# Schmidt decomposition and equal spectra of reduced states

I want to show that the two halves of a pure bipartite state have the same nonzero eigenvalues and hence the same entropy. I then apply this to an electron spin coupled to a nuclear spin at a donor in a semiconductor.

## Premises and conventions

Systems $A$ and $B$ have finite dimensions $m$ and $n$, with orthonormal bases $|i\rangle$ and $|j\rangle$. The joint state is pure and normalised:

$$|\psi\rangle=\sum_{i=1}^{m}\sum_{j=1}^{n}C_{ij}\,|i\rangle|j\rangle,\qquad \operatorname{tr}(CC^\dagger)=\sum_{ij}|C_{ij}|^2=1 .$$

The reduced states are $\rho_A=\operatorname{tr}_B|\psi\rangle\langle\psi|$ and $\rho_B=\operatorname{tr}_A|\psi\rangle\langle\psi|$. Entropy is $S(\rho)=-\operatorname{tr}(\rho\ln\rho)$, with $0\ln 0=0$.

## Reduced states from the coefficient matrix

I take the partial traces element by element. Summing over the basis of $B$ gives

$$\langle i|\rho_A|i'\rangle=\sum_j C_{ij}C_{i'j}^*=(CC^\dagger)_{ii'} .$$

Summing over the basis of $A$ gives

$$\langle j|\rho_B|j'\rangle=\sum_i C_{ij}C_{ij'}^*=(C^\dagger C)_{j'j} .$$

So, as matrices in these bases,

$$\rho_A=CC^\dagger,\qquad \rho_B=(C^\dagger C)^{T}. \tag{1}$$

The transpose in $\rho_B$ comes from the order of the indices $j'j$.

## Building the decomposition

The matrix $CC^\dagger$ is Hermitian, so the spectral theorem gives an orthonormal basis of column vectors $u_k$ with $CC^\dagger u_k=p_ku_k$. The eigenvalues are nonnegative, because

$$p_k=u_k^\dagger CC^\dagger u_k=\lVert C^\dagger u_k\rVert^2 .$$

I number them so that $p_1,\dots,p_r$ are positive and the rest vanish. The same equation shows that $C^\dagger u_k=0$ for $k>r$.

For $k\le r$ I define

$$v_k=\frac{C^\dagger u_k}{\sqrt{p_k}} .$$

These vectors are orthonormal:

$$v_k^\dagger v_l=\frac{u_k^\dagger CC^\dagger u_l}{\sqrt{p_kp_l}}=\frac{p_l}{\sqrt{p_kp_l}}\,\delta_{kl}=\delta_{kl}.$$

Now I insert the completeness relation $\sum_k u_ku_k^\dagger=1$ to the left of $C$. Since $u_k^\dagger C=(C^\dagger u_k)^\dagger$, this row equals $\sqrt{p_k}\,v_k^\dagger$ for $k\le r$ and zero otherwise. Therefore

$$C=\sum_{k=1}^{r}\sqrt{p_k}\,u_kv_k^\dagger,\qquad C_{ij}=\sum_{k=1}^{r}\sqrt{p_k}\,(u_k)_i(v_k)_j^* .$$

This is the singular value decomposition of $C$, with singular values $\sqrt{p_k}$. The complex conjugate on $v_k$ has to go into the states of $B$, so I set

$$|k_A\rangle=\sum_i (u_k)_i|i\rangle,\qquad |k_B\rangle=\sum_j (v_k)_j^*|j\rangle .$$

The first set is orthonormal because the $u_k$ are. For the second, $\langle k_B|l_B\rangle=\sum_j(v_k)_j(v_l)_j^*=v_l^\dagger v_k=\delta_{kl}$. Substituting $C_{ij}$ into $|\psi\rangle$ gives the Schmidt decomposition

$$\boxed{|\psi\rangle=\sum_{k=1}^{r}\sqrt{p_k}\,|k_A\rangle|k_B\rangle,\qquad p_k>0,\quad \sum_{k=1}^{r}p_k=1.} \tag{2}$$

The sum rule is the normalisation $\operatorname{tr}(CC^\dagger)=1$. Both spaces contain $r$ orthonormal vectors, so $r\le\min(m,n)$.

## Equal spectra and equal entropies

I trace (2) over $B$. The factor $\langle l_B|k_B\rangle=\delta_{kl}$ removes the cross terms, and tracing over $A$ does the same with $\langle l_A|k_A\rangle$:

$$\rho_A=\sum_{k=1}^{r}p_k|k_A\rangle\langle k_A|,\qquad \rho_B=\sum_{k=1}^{r}p_k|k_B\rangle\langle k_B| .$$

The nonzero eigenvalues agree, including their multiplicities. The eigenvalue zero occurs $m-r$ times in $\rho_A$ and $n-r$ times in $\rho_B$, and zeros add nothing to the entropy. Hence

$$S(\rho_A)=S(\rho_B)=-\sum_{k=1}^{r}p_k\ln p_k .$$

## Two qubits

For $|\psi\rangle=a|00\rangle+b|01\rangle+c|10\rangle+d|11\rangle$ the coefficient matrix is

$$C=\begin{pmatrix}a&b\\c&d\end{pmatrix}.$$

The $2\times2$ matrix $\rho_A=CC^\dagger$ has trace 1 and determinant $\det C\,(\det C)^*=|ad-bc|^2$. Its eigenvalues therefore solve $p^2-p+|ad-bc|^2=0$, so

$$p_\pm=\frac{1\pm\sqrt{1-4|ad-bc|^2}}{2}. \tag{3}$$

The radicand equals $(p_+-p_-)^2$, so it is nonnegative.

## Electron and nuclear spin at a donor

My model is one electron with spin $\tfrac12$, held in a fixed orbital at a donor whose nucleus also has spin $\tfrac12$. The coupling is isotropic with energy $\mathcal A>0$, and a field $B\ge0$ points along $z$. With spins in units of $\hbar$,

$$H=\mathcal A\,\mathbf S\cdot\mathbf I+g\mu_BB\,S_z-g_n\mu_NB\,I_z ,$$

where $g>0$ and $g_n>0$. I write the electron spin first in each ket.

Since $\mathbf S\cdot\mathbf I=S_zI_z+\tfrac12(S_+I_-+S_-I_+)$, $H$ commutes with $S_z+I_z$. I consider joint eigenstates of these two operators. The states $|\uparrow\uparrow\rangle$ and $|\downarrow\downarrow\rangle$ are products, with $ad-bc=0$ and zero entropy.

In the remaining basis $|\uparrow\downarrow\rangle,|\downarrow\uparrow\rangle$ I define $\Delta=(g\mu_B+g_n\mu_N)B$ and obtain

$$H_0=-\frac{\mathcal A}{4}+\frac12\begin{pmatrix}\Delta&\mathcal A\\ \mathcal A&-\Delta\end{pmatrix}.$$

I set $W=\sqrt{\mathcal A^2+\Delta^2}$, $\cos\theta=\Delta/W$ and $\sin\theta=\mathcal A/W$, with $0<\theta\le\pi/2$. The matrix becomes $\tfrac W2$ times a reflection, and the half-angle identities give

$$|+\rangle=\cos\tfrac\theta2|\uparrow\downarrow\rangle+\sin\tfrac\theta2|\downarrow\uparrow\rangle,\qquad
|-\rangle=-\sin\tfrac\theta2|\uparrow\downarrow\rangle+\cos\tfrac\theta2|\downarrow\uparrow\rangle,$$

$$E_\pm=-\frac{\mathcal A}{4}\pm\frac W2 .$$

The two energies differ by $W>0$, so these joint eigenstates are fixed up to phases, also at $B=0$.

Both states have $a=d=0$ and $|bc|=\sin\tfrac\theta2\cos\tfrac\theta2=\tfrac12\sin\theta$. With $x=\Delta/\mathcal A$, equation (3) yields

$$p_\pm=\frac{1\pm\cos\theta}{2}=\frac12\left(1\pm\frac{x}{\sqrt{1+x^2}}\right). \tag{4}$$

The signs in $p_\pm$ label the two eigenvalues of a reduced state; each of the states $|+\rangle$ and $|-\rangle$ has both.

For the entropy I put $x=\sinh u$. Then $p_\pm=\tfrac12(1\pm\tanh u)=e^{\pm u}/(2\cosh u)$, and $\ln p_\pm=\pm u-\ln(2\cosh u)$. Using $p_++p_-=1$ and $p_+-p_-=\tanh u$,

$$\boxed{S_A=S_B=\ln(2\cosh u)-u\tanh u,\qquad u=\operatorname{arsinh}x.} \tag{5}$$

At zero field $u=0$ and $S=\ln2$. The derivative is $dS/du=-u/\cosh^2u$, which is negative for $u>0$, so the entropy falls steadily as the field rises. Rewriting (5) as

$$S=\ln(1+e^{-2u})+\frac{2u}{e^{2u}+1}$$

shows that it tends to zero at large $u$.

## Numerical illustration

I use assumed model parameters: $\mathcal A$ = 0.0005 meV, $g$ = 2 and $g_n$ = 2. Equations (4) and (5) then give, for either of the states $|+\rangle$ and $|-\rangle$:

| $B$ (T) | $x$ | $p_+$ | $p_-$ | $S_A=S_B$ (nats) |
|---|---|---|---|---|
| 0.005 | 1.16 | 0.8785 | 0.1215 | 0.370 |
| 0.05 | 11.6 | 0.9981 | 0.001853 | 0.0135 |

Between these two fields the model's entanglement entropy drops by more than a factor of ten. In each row the electron and the nucleus have the same pair of eigenvalues, as (2) requires.

The entropy starts at $\ln2$ at zero field, drops mostly in the lower part of the field range and then flattens into a slowly falling tail. The curve shows equation (5) against $B$ for either of the states $|+\rangle$ and $|-\rangle$, with $\mathcal A$ = 0.0005 meV, $g$ = 2 and $g_n$ = 2 held fixed.

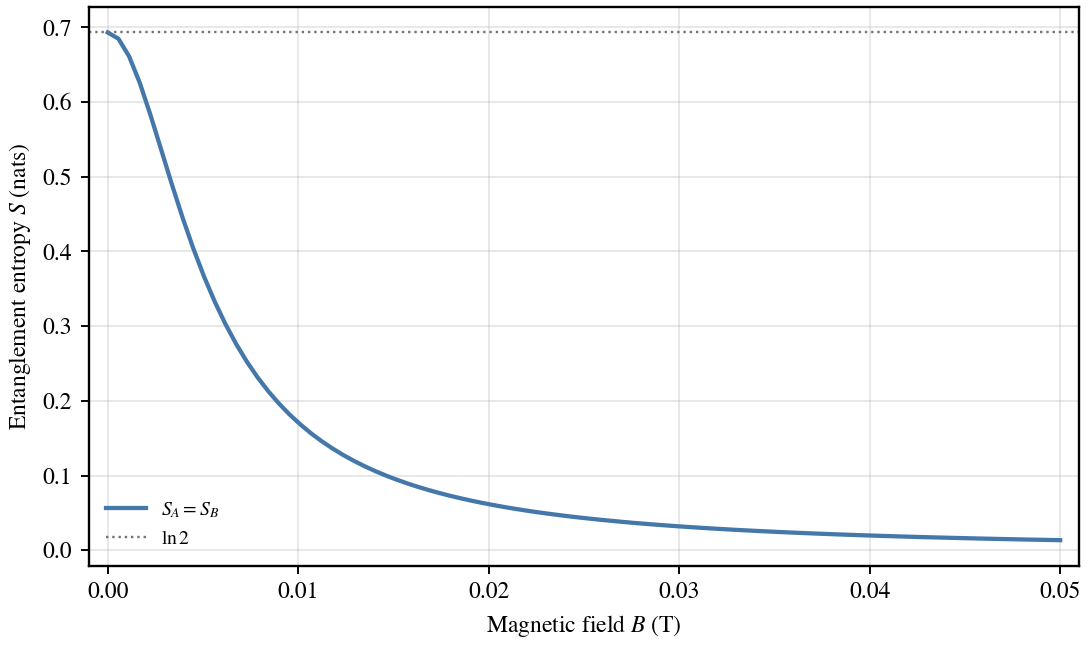

